# Appendix A. The dangerous irrelevant quartic coupling and mean-field exponents above four dimensions

## A.1 Premises and conventions

Let $\phi(\mathbf x)$ be a real one-component order parameter in an integer number $d>4$ of dimensions. Its Fourier components are restricted to wave numbers below a cutoff $\Lambda$. Lengths are measured in units of $1/\Lambda$, so that $k<1$. A configuration has the weight $e^{-S}$, with

$$
S=\int d^dx\left[\tfrac12(\nabla\phi)^2+\tfrac12 r\phi^2+\tfrac14u\phi^4-h\phi\right]. \tag{A1}
$$

The derivation rests on three premises.

1. The coefficient $r$ is an analytic function of a control parameter, such as temperature or pressure, with nonzero slope at the transition. The coupling $u$ is a positive constant.
2. The field $h\ge0$ is uniform. The volume $V$ is sent to infinity first, and $h=0$ means the limit $h\to0^+$.
3. The coupling is weak, $Ku\ll1$, with $K$ defined below. Fluctuations are treated by the loop expansion, which is taken to be an asymptotic expansion, and the flow of the couplings is kept to one loop.

The constant $K$ counts the modes. For a function $F$ of the magnitude of the wave vector,

$$
\int\frac{d^dk}{(2\pi)^d}\,F(k)=K\int dk\,k^{d-1}F(k),\qquad K=\frac{2\pi^{d/2}}{(2\pi)^d\,\Gamma(d/2)}. \tag{A2}
$$

The free-energy density is $f=-V^{-1}\ln(Z/Z_0)$. Here $Z$ is the integral of $e^{-S}$ over all configurations, and $Z_0$ is the Gaussian integral over the modes $k\neq0$ at $r=u=h=0$. The magnetisation is $M=-\partial f/\partial h$ and the susceptibility is $\chi=\partial M/\partial h$. The correlation length $\xi$ is defined by the form $G(k)\propto1/(k^2+\xi^{-2})$ of the connected correlation function at small $k$.

Let $t$ be the distance of $r$ from its critical value, negative in the ordered phase, and let $f_s$ be the singular part of $f$. Both are constructed below. At $h=0$ and $t\to0^-$ the exponents are defined by

$$
f_s\propto|t|^{2-\alpha},\qquad M\propto|t|^{\beta},\qquad \chi\propto|t|^{-\gamma},\qquad \xi\propto|t|^{-\nu}.
$$

At $t=0$ they are defined by $M\propto h^{1/\delta}$ and, for $h=0$, by $G\propto k^{-2+\eta}$. Hyperscaling is the statement that the singular free energy in a correlation volume, $|f_s|\,\xi^d$, tends to a nonzero constant. It implies $2-\alpha=d\nu$.

## A.2 The momentum-shell step

Split the field into fast modes, in the thin shell $e^{-\Delta l}<k<1$, and a slow remainder $\phi$. For a uniform slow field the action has no term linear in the fast modes, and its quadratic part has the kernel $k^2+r+3u\phi^2$. By (A2) the shell contains $K\Delta l$ modes per unit volume, each with $k=1$ to leading order in $\Delta l$. The Gaussian integral over them, divided by the corresponding factor of $Z_0$, adds to the action density the term

$$
\frac{K\Delta l}{2}\ln\left(1+r+3u\phi^2\right)=\frac{K\Delta l}{2}\left[\ln(1+r)+\frac{3u\phi^2}{1+r}-\frac{9u^2\phi^4}{2(1+r)^2}+\dots\right]. \tag{A3}
$$

The first term in the bracket contributes to the free energy. Comparison of the other two with $\tfrac12r\phi^2$ and $\tfrac14u\phi^4$ shows that $r$ changes by $3Ku\,\Delta l/(1+r)$ and $u$ by $-9Ku^2\Delta l/(1+r)^2$. The one-loop correction to the quadratic term is a loop closed on a single vertex. It does not depend on the external wave vector, so the gradient term is unchanged. The field $h$ couples to the mode $k=0$, which lies outside the shell, so $h$ is unchanged as well.

After the modes with $1/b<k<1$ have been removed, the cutoff is restored by the rescaling

$$
\mathbf x'=\mathbf x/b,\qquad \phi'(\mathbf x')=b^{(d-2)/2}\phi(\mathbf x). \tag{A4}
$$

The power of $b$ in $\phi'$ keeps the coefficient of the gradient term at $\tfrac12$. The volume element supplies a factor $b^d$ and each power of the field a factor $b^{-(d-2)/2}$. The coefficient of $\phi^{2n}$ is therefore multiplied by $b^{d-n(d-2)}$, which is $b^2$ for $r$ and $b^{4-d}$ for $u$, and $h$ is multiplied by $b^{(d+2)/2}$. With $l=\ln b$ and the abbreviation $\theta=d-4>0$, the two operations together give

$$
\frac{dr}{dl}=2r+\frac{3Ku}{1+r},\qquad
\frac{du}{dl}=-\theta u-\frac{9Ku^2}{(1+r)^2},\qquad
\frac{dh}{dl}=\frac{d+2}{2}\,h. \tag{A5}
$$

The Jacobian of (A4) cancels between $Z$ and $Z_0$. A unit volume at scale $l$ corresponds to a volume $e^{dl}$ of the original system, so the shell at that scale enters $f$ with the weight $e^{-dl}$. With primes denoting the couplings at $l=\ln b$,

$$
f(r,h,u)=\frac K2\int_0^{\ln b}dl\,e^{-dl}\ln\left[1+r(l)\right]+b^{-d}f(r',h',u'). \tag{A6}
$$

## A.3 Scaling fields at the Gaussian fixed point

The flow (A5) has the Gaussian fixed point $r=u=h=0$. Near it, $dr/dl=2r+3Ku$ and $du/dl=-\theta u$. The combination $t=r+cu$ obeys $dt/dl=2t$ if $3Ku-c\theta u=2cu$, which fixes

$$
t=r+cu,\qquad c=K\,\frac{3}{d-2}. \tag{A7}
$$

The linearised flow is then

$$
t'=b^2t,\qquad h'=b^{(d+2)/2}h,\qquad u'=b^{4-d}u. \tag{A8}
$$

The variables $t$ and $h$ grow and are called relevant. The coupling $u$ decays for $d>4$ and is called irrelevant. A system with $t=h=0$ flows into the fixed point, so the transition lies at $r=-cu$ to first order in $u$.

The terms of second order in $t$ and $u$ do not alter the powers of $b$ in (A8). To this order (A5) gives $dt/dl=(2-3Ku)t-6Kcu^2$. The last term is removed by subtracting $3Kcu^2/(d-3)$ from $t$, which is a further shift of the critical value of $r$. There remain the equations $dt/dl=(2-3Ku)t$ and $du/dl=-\theta u-9Ku^2$. As differentiation confirms, their solutions with initial values $t$ and $u$ are

$$
t(l)=\frac{t\,e^{2l}}{A(l)^{1/3}},\qquad u(l)=\frac{u\,e^{-\theta l}}{A(l)},\qquad A(l)=1+\frac{9Ku}{\theta}\left(1-e^{-\theta l}\right). \tag{A9}
$$

Because $\theta>0$, the function $A(l)$ tends to the finite limit $A_\infty=1+9Ku/\theta$. At large $b$ the nonlinear terms thus replace $t$ by $tA_\infty^{-1/3}$ and $u$ by $u/A_\infty$ in (A8). Constant factors change amplitudes and leave exponents as they are. Sections A.4 to A.6 therefore use the linear flow, and Section A.7 recovers the two factors to first order in $Ku$.

## A.4 The homogeneity law

The integral in (A6) has to be divided into an analytic part and a remainder. With $r=t-cu$, write

$$
\tfrac12K\ln(1+t-cu)=\sum_{n,m}a_{nm}t^nu^m,
$$

a series that converges as long as $|t|+cu<1$ along the flow. By (A8), the monomial $t^nu^m$ contributes to the integral the amount

$$
a_{nm}t^nu^m\int_0^{\ln b}dl\,e^{-xl}=a_{nm}t^nu^m\,\frac{1-b^{-x}}{x},\qquad x=d-2n+m\theta.
$$

The number $x$ is an integer, so $|x|\ge1$ unless $x=0$. The sum

$$
f_{\rm reg}(t,u)=\sum_{x\neq0}\frac{a_{nm}}{x}\,t^nu^m
$$

therefore converges and is analytic. The terms with $x\neq0$ add up to $f_{\rm reg}(t,u)-b^{-d}f_{\rm reg}(t',u')$. Each term with $x=0$ gives $a_{nm}t^nu^m\ln b$, which equals $a_{nm}t'^nu'^m\,b^{-d}\ln b$. Call the sum of these logarithmic terms $L$. Defining $f_s=f-f_{\rm reg}$ turns (A6) into the homogeneity law

$$
f_s(t,h,u)=b^{-d}f_s\!\left(b^2t,\;b^{(d+2)/2}h,\;b^{4-d}u\right)+L. \tag{A10}
$$

The term $L$ is independent of $h$ and is at most of order $b^{-d}\ln b$ at fixed $t'$. Differentiation with respect to $h$ removes it and gives

$$
M(t,h,u)=b^{-(d-2)/2}M\!\left(b^2t,\;b^{(d+2)/2}h,\;b^{4-d}u\right). \tag{A11}
$$

Suppose that the functions on the right had finite, nonzero limits as their last argument goes to zero. The choice $b\propto|t|^{-1/2}$ at $h=0$, and the choice $b\propto h^{-2/(d+2)}$ at $t=0$, would then give

$$
2-\alpha=\frac d2,\qquad \beta=\frac{d-2}{4},\qquad \delta=\frac{d+2}{d-2}\qquad\text{(if $u'$ could be set to zero).} \tag{A12}
$$

The supposition is false for the action (A1). At $u=0$ the action of a uniform field has no lower bound when $t<0$, and none when $t=0$ and $h>0$. In both cases the quartic term is what keeps $M$ finite. An irrelevant variable in which the scaling function is singular at zero is called dangerous, and the form of the singularity is needed to find the exponents.

## A.5 The singular limit of small coupling

Substitute $\phi=\psi/\sqrt u$ in (A1) and put $y=h\sqrt u$. The action becomes

$$
S=\frac1u\int d^dx\left[\tfrac12(\nabla\psi)^2+\tfrac12r\psi^2+\tfrac14\psi^4-y\psi\right]. \tag{A13}
$$

The coupling now appears as the large prefactor $1/u$. For $u\to0$ at fixed $t$ and $y$, Laplace's method applies, and its successive orders form the loop expansion of premise 3. The gradient term is non-negative, so the minimum of $S$ lies at a uniform $\psi$. Hence

$$
f_s(t,h,u)=\frac1u\,\Phi(t,y)+O(u^0),\qquad
\Phi(t,y)=\min_\psi\left[\tfrac12t\psi^2+\tfrac14\psi^4-y\psi\right]. \tag{A14}
$$

The remainder collects the difference between $r$ and $t$, the subtracted $f_{\rm reg}$, and the Gaussian integral about the minimum,

$$
\frac K2\int_0^1dk\,k^{d-1}\ln\left(1+\frac{w}{k^2}\right),\qquad w=t+3\psi^2.
$$

For $y>0$ the minimum condition $y=t\psi+\psi^3$ gives $w=y/\psi+2\psi^2$. For $y=0$ it gives $w=t$ when $t>0$ and $w=2|t|$ when $t<0$. The curvature $w$ is thus positive away from $t=y=0$, and the Gaussian integral is finite.

We apply (A14) to the right-hand side of (A10), where the coupling is $u'$. By (A8) the variable $y$ transforms as

$$
y'=h'\sqrt{u'}=b^{(d+2)/2}\,b^{(4-d)/2}\,y=b^3y,
$$

with an exponent that does not contain $d$. Choose $b$ by the condition $b^2\left(|t|+y^{2/3}\right)=s$, where $s$ is a fixed number between $0$ and $\tfrac12$. As the critical point is approached, $b$ grows without bound and $u'$ tends to zero. Meanwhile $(t',y')$ stays on the bounded curve $|t'|+y'^{2/3}=s$, which avoids the origin. These are the conditions under which (A14) holds. Since $b^{-d}/u'=b^{-4}/u$, the result is

$$
f_s(t,h,u)=\frac{b^{-4}}{u}\,\Phi\!\left(b^2t,\;b^3y\right)+O\!\left(b^{-d}\ln b\right). \tag{A15}
$$

The divergence $f_s\propto1/u'$ has changed the prefactor $b^{-d}$ into $b^{-4}$. The ratio of the remainder to $b^{-4}$ is of order $b^{-\theta}\ln b$ and tends to zero for every $d>4$.

Replacing $\psi$ by $b\psi$ in the definition of $\Phi$ multiplies each of its three terms by $b^4$, so $\Phi(b^2t,b^3y)=b^4\Phi(t,y)$. The arbitrary number $s$ therefore drops out, and the leading singular part is

$$
f_s\simeq\frac1u\,\Phi\!\left(t,h\sqrt u\right)=\frac{t^2}{u}\,\Phi\!\left(\pm1,\;\frac{h\sqrt u}{|t|^{3/2}}\right), \tag{A16}
$$

where the sign is that of $t$.

The higher powers of the field generated by (A3) leave this term unchanged. A term $v_n\phi^{2n}$ enters the bracket of (A13) as $v_nu^{1-n}\psi^{2n}$. Under rescaling its coefficient acquires the factor $b^{d-n(d-2)+(n-1)\theta}=b^{4-2n}$, which tends to zero for $n\ge3$.

## A.6 Exponents and the failure of hyperscaling

Differentiating (A16) with respect to $h$ gives $M=\psi/\sqrt u$, with $\psi$ at the minimum. The minimum condition is then the mean-field equation of state

$$
h=tM+uM^3. \tag{A17}
$$

**Order parameter.** At $h=0$ and $t<0$, the magnetisation is $M_0=(|t|/u)^{1/2}$, so $\beta=\tfrac12$. In terms of (A11), the singularity $M\propto u'^{-1/2}$ supplies a factor $b^{(d-4)/2}$. With $b\propto|t|^{-1/2}$, this lowers the value in (A12) to

$$
\beta=\frac{d-2}{4}-\frac{d-4}{4}=\frac12.
$$

**Critical isotherm.** At $t=0$, $M=(h/u)^{1/3}$, so $\delta=3$. Here the singularity in the coupling is $u'^{-1/3}$. The powers of $b$ in (A11) cancel, because $-(d-2)/2+(d+2)/6+(d-4)/3=0$.

**Susceptibility.** Differentiating (A17) gives $\chi=1/w$, with $w=t+3uM^2$. At $h=0$ this is $1/t$ for $t>0$ and $1/(2|t|)$ for $t<0$, so $\gamma=1$.

**Free energy.** From $\Phi(1,0)=0$ and $\Phi(-1,0)=-\tfrac14$, the leading term of $f_s$ at $h=0$ vanishes for $t>0$ and equals $-t^2/(4u)$ for $t<0$. The derivative $-\partial^2f_s/\partial t^2$ has a finite jump of $1/(2u)$ at the transition, and $\alpha=0$. In terms of (A10), the singularity $f_s\propto1/u'$ gives $2-\alpha=d/2-(d-4)/2=2$.

**Correlations.** The rescaling (A4) implies $G(k)=b^2G'(bk)$. As $u'\to0$, the fluctuations of the rescaled system about its minimum are Gaussian, with $G'(k')=1/(k'^2+w')$. Equations (A8) and (A11) give $w'=b^2w$, so $G(k)=1/(k^2+w)$ and $\xi=w^{-1/2}$. At $h=0$ the curvature $w$ does not contain $u$, and $\nu=\tfrac12$. At $t=h=0$ the same argument with $b\propto1/k$ gives $G\propto k^{-2}$.

Under premises 1 to 3, the exponents for every $d>4$ are therefore

$$
\alpha=0,\qquad\beta=\tfrac12,\qquad\gamma=1,\qquad\delta=3,\qquad\nu=\tfrac12,\qquad\eta=0. \tag{A18}
$$

They satisfy the relations $\alpha+2\beta+\gamma=2$ and $\gamma=\beta(\delta-1)$, which do not contain $d$. They violate hyperscaling, since $d\nu=d/2$ exceeds $2-\alpha=2$. The prefactor $b^{-4}$ in (A15) gives in its place

$$
2-\alpha=4\nu. \tag{A19}
$$

The violation can be expressed through the coupling at the scale of the correlation length, $g=u\,\xi^{4-d}$. In the ordered phase at $h=0$, where $\xi=(2|t|)^{-1/2}$,

$$
|f_s|\,\xi^d=\frac{t^2}{4u}\,(2|t|)^{-d/2}=\frac{1}{16\,g}. \tag{A20}
$$

The free energy in a correlation volume thus diverges at the transition as the inverse of the irrelevant coupling.

## A.7 The one-loop correction

The approach to (A18) follows from the next order of Laplace's method. Adding the Gaussian integral of Section A.5 to the uniform action gives the free-energy density at fixed magnetisation,

$$
W(M)=\tfrac12rM^2+\tfrac14uM^4+\frac K2\int_0^1dk\,k^{d-1}\ln\left(1+\frac{w}{k^2}\right),\qquad w=t+3uM^2.
$$

The use of $t$ in place of $r$ inside the logarithm changes $W$ at two-loop order. In the equation of state $h=\partial W/\partial M$, the integral contributes $3KuM\int_0^1dk\,k^{d-1}/(k^2+w)$. Insert the identity $k^2/(k^2+w)=1-w/(k^2+w)$. Its first term gives $cuM$, which turns $r$ into $t$ in agreement with (A7). The result is

$$
h=tM+uM^3-3KuM\,wJ(w),\qquad J(w)=\int_0^1\frac{k^{d-3}\,dk}{k^2+w}. \tag{A21}
$$

For $d>4$ the integral has the finite limit $J(0)=1/\theta$. With this value, (A21) takes the form (A17), with $t$ multiplied by $1-3Ku/\theta$ and $u$ by $1-9Ku/\theta$. These are the factors $A_\infty^{-1/3}$ and $A_\infty^{-1}$ of Section A.3 to first order.

The rest of the correction is governed by

$$
J(0)-J(w)=w\int_0^1\frac{k^{d-5}\,dk}{k^2+w}.
$$

This equals $\sqrt w\,\arctan(1/\sqrt w)$ for $d=5$ and $\tfrac12w\ln(1+1/w)$ for $d=6$, and it is at most $w/(d-6)$ for $d\ge7$. In each case it vanishes as $w\to0$, so the one-loop term leaves the exponents unchanged.

To first order in $Ku$, the correction in (A21) may be evaluated with the mean-field value of $w$. This value is $2|t|$ in the ordered phase at $h=0$, and $3uM^2$ on the critical isotherm. In these two cases, respectively,

$$
M=M_0\left[1+3Ku\,J(2|t|)\right],\qquad h=uM^3\left[1-9Ku\,J(3uM^2)\right]. \tag{A22}
$$

## A.8 A model itinerant ferromagnet with $d+z=6$

Consider a model of a three-dimensional itinerant ferromagnet with one easy axis, tuned by pressure at zero temperature. The magnetisation field depends on position and on imaginary time $\tau$. We assume a Landau-damped quadratic term and a local quartic term with constant $u>0$:

$$
S=\frac12\int\frac{d^3k\,d\omega}{(2\pi)^4}\,(q^2+r)\,|\phi(\mathbf k,\omega)|^2+\int d^3x\,d\tau\left[\tfrac14u\phi^4-h\phi\right],\qquad q^2=k^2+\frac{|\omega|}{k}. \tag{A23}
$$

The unit of time is chosen to make the coefficient of $|\omega|/k$ equal to one. The uniform static mode has $q=0$, and the cutoff is taken to be $q<1$. The volume $V$ is now a space-time volume, so $f$ is the ground-state energy density in these units. The exponent $\alpha$ accordingly describes the second derivative of this energy with respect to pressure.

The two terms of $q^2$ scale alike if $k'=bk$ and $\omega'=b^z\omega$ with $z=3$. The space-time volume element then supplies a factor $b^{3+z}=b^6$. The modes with $q<Q$ are those with $|\omega|<k(Q^2-k^2)$, and their number per unit space-time volume is

$$
\int_0^Q\frac{k^2\,dk}{2\pi^2}\,\frac{2k\,(Q^2-k^2)}{2\pi}=\frac{Q^6}{24\pi^3}.
$$

Differentiation with respect to $Q$ gives the measure $Kq^5dq$ with $K=1/(4\pi^3)$. This is (A2) for six dimensions, with $q$ in place of $k$ and a different constant. The kernel $q^2$ is non-negative, and the loop closed on a single vertex depends on neither the external wave vector nor the external frequency. The steps of Sections A.2 to A.7 therefore hold with $d$ replaced by $d+z=6$.

In particular $t'=b^2t$, $h'=b^4h$ and $u'=b^{-2}u$. Setting $u'$ to zero would give, by (A12), $2-\alpha=3$, $\beta=1$ and $\delta=2$. The exponents of the model are instead those of (A18). The correlation volume is $\xi^3$ in space times $\xi^z$ in time, and the coupling in (A20) is $g=u\xi^{-2}=2u|t|$.

For six dimensions,

$$
J(w)=\tfrac12\left[1-w\ln\left(1+\frac1w\right)\right],\qquad
B(w)\equiv-2w\,\frac{dJ}{dw}=w\left[\ln\left(1+\frac1w\right)-\frac{1}{1+w}\right].
$$

Define the local exponents $\beta_{\rm eff}=\partial\ln M/\partial\ln|t|$ at $h=0$ and $\delta_{\rm eff}=\partial\ln h/\partial\ln M$ at $t=0$. Logarithmic differentiation of (A22) gives, to first order in $Ku$,

$$
\beta_{\rm eff}=\tfrac12-\tfrac32Ku\,B(2|t|),\qquad \delta_{\rm eff}=3+9Ku\,B(3uM^2). \tag{A24}
$$

**Numerical illustration.** Let $t=(p-p_c)/p_0$, where $p_c$ is the critical pressure, and let the moment per magnetic atom be $m=m_0M$. The assumed parameters are $p_0$ = 10 GPa, $m_0$ = 1 $\mu_B$ and $u$ = 2, and the results below are those of this model. The mode-counting constant is $K$ = 0.00806. The expansion parameter of (A9) is $9Ku/\theta$ = 0.0726, which is less than a tenth.

In the table, $g$ and $|f_s|\xi^6$ are the leading-order values from (A20), $m_0M_0$ is the mean-field moment, and $m$ includes the correction (A22). The last column refers to the critical isotherm $p=p_c$, at the field that induces the magnetisation $M_0$ of the same row, so that $3uM^2=3|t|$.

| $p_c-p$ (GPa) | $g$ | $\lvert f_s\rvert\xi^6$ | $m_0M_0$ ($\mu_B$) | $m$ ($\mu_B$) | $\beta_{\rm eff}$ | $\delta_{\rm eff}$ |
|---|---|---|---|---|---|---|
| 1 | 0.400 | 0.156 | 0.224 | 0.227 | 0.49536 | 3.0304 |
| 0.1 | 0.0400 | 1.56 | 0.0707 | 0.0723 | 0.49857 | 3.0112 |
| 0.01 | 0.00400 | 15.6 | 0.0224 | 0.0229 | 0.49975 | 3.0021 |
| 0.001 | 4.00 × 10⁻⁴ | 156 | 0.00707 | 0.00724 | 0.49996 | 3.0003 |

From the first row to the last, the distance from the critical pressure falls by a factor of 1000. The exponent $\beta=1$ would reduce the moment by that same factor. The moment in fact falls by a factor of 31.4, to be compared with 31.6 for $\beta=\tfrac12$. The local exponents move toward the values in (A18) from each row to the next. Over the same range the coupling $g$ falls by a factor of 1000, and the energy in a correlation volume, which hyperscaling would hold constant, rises by that factor.

Compared with the law $\beta=1$ that setting $u'$ to zero would give, drawn in the figure through the one-loop value at $p_c-p$ = 1 GPa, the moment of the model falls much more slowly toward the transition. For $h=0$, $u$ = 2, $p_0$ = 10 GPa and $m_0$ = 1 $\mu_B$, the one-loop moment (A22) nearly coincides with the mean-field line of slope $\tfrac12$ on the logarithmic axes. It lies above that line by 1.6% at the right edge and by 2.4% at the left, so close to $p_c$ the fluctuations change the amplitude and leave the exponent as it is.

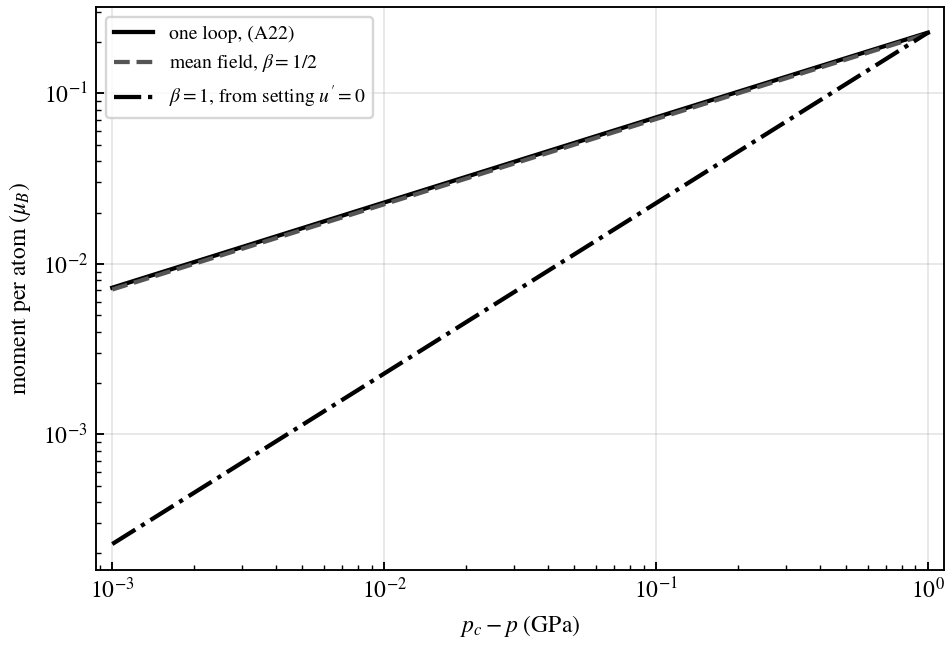

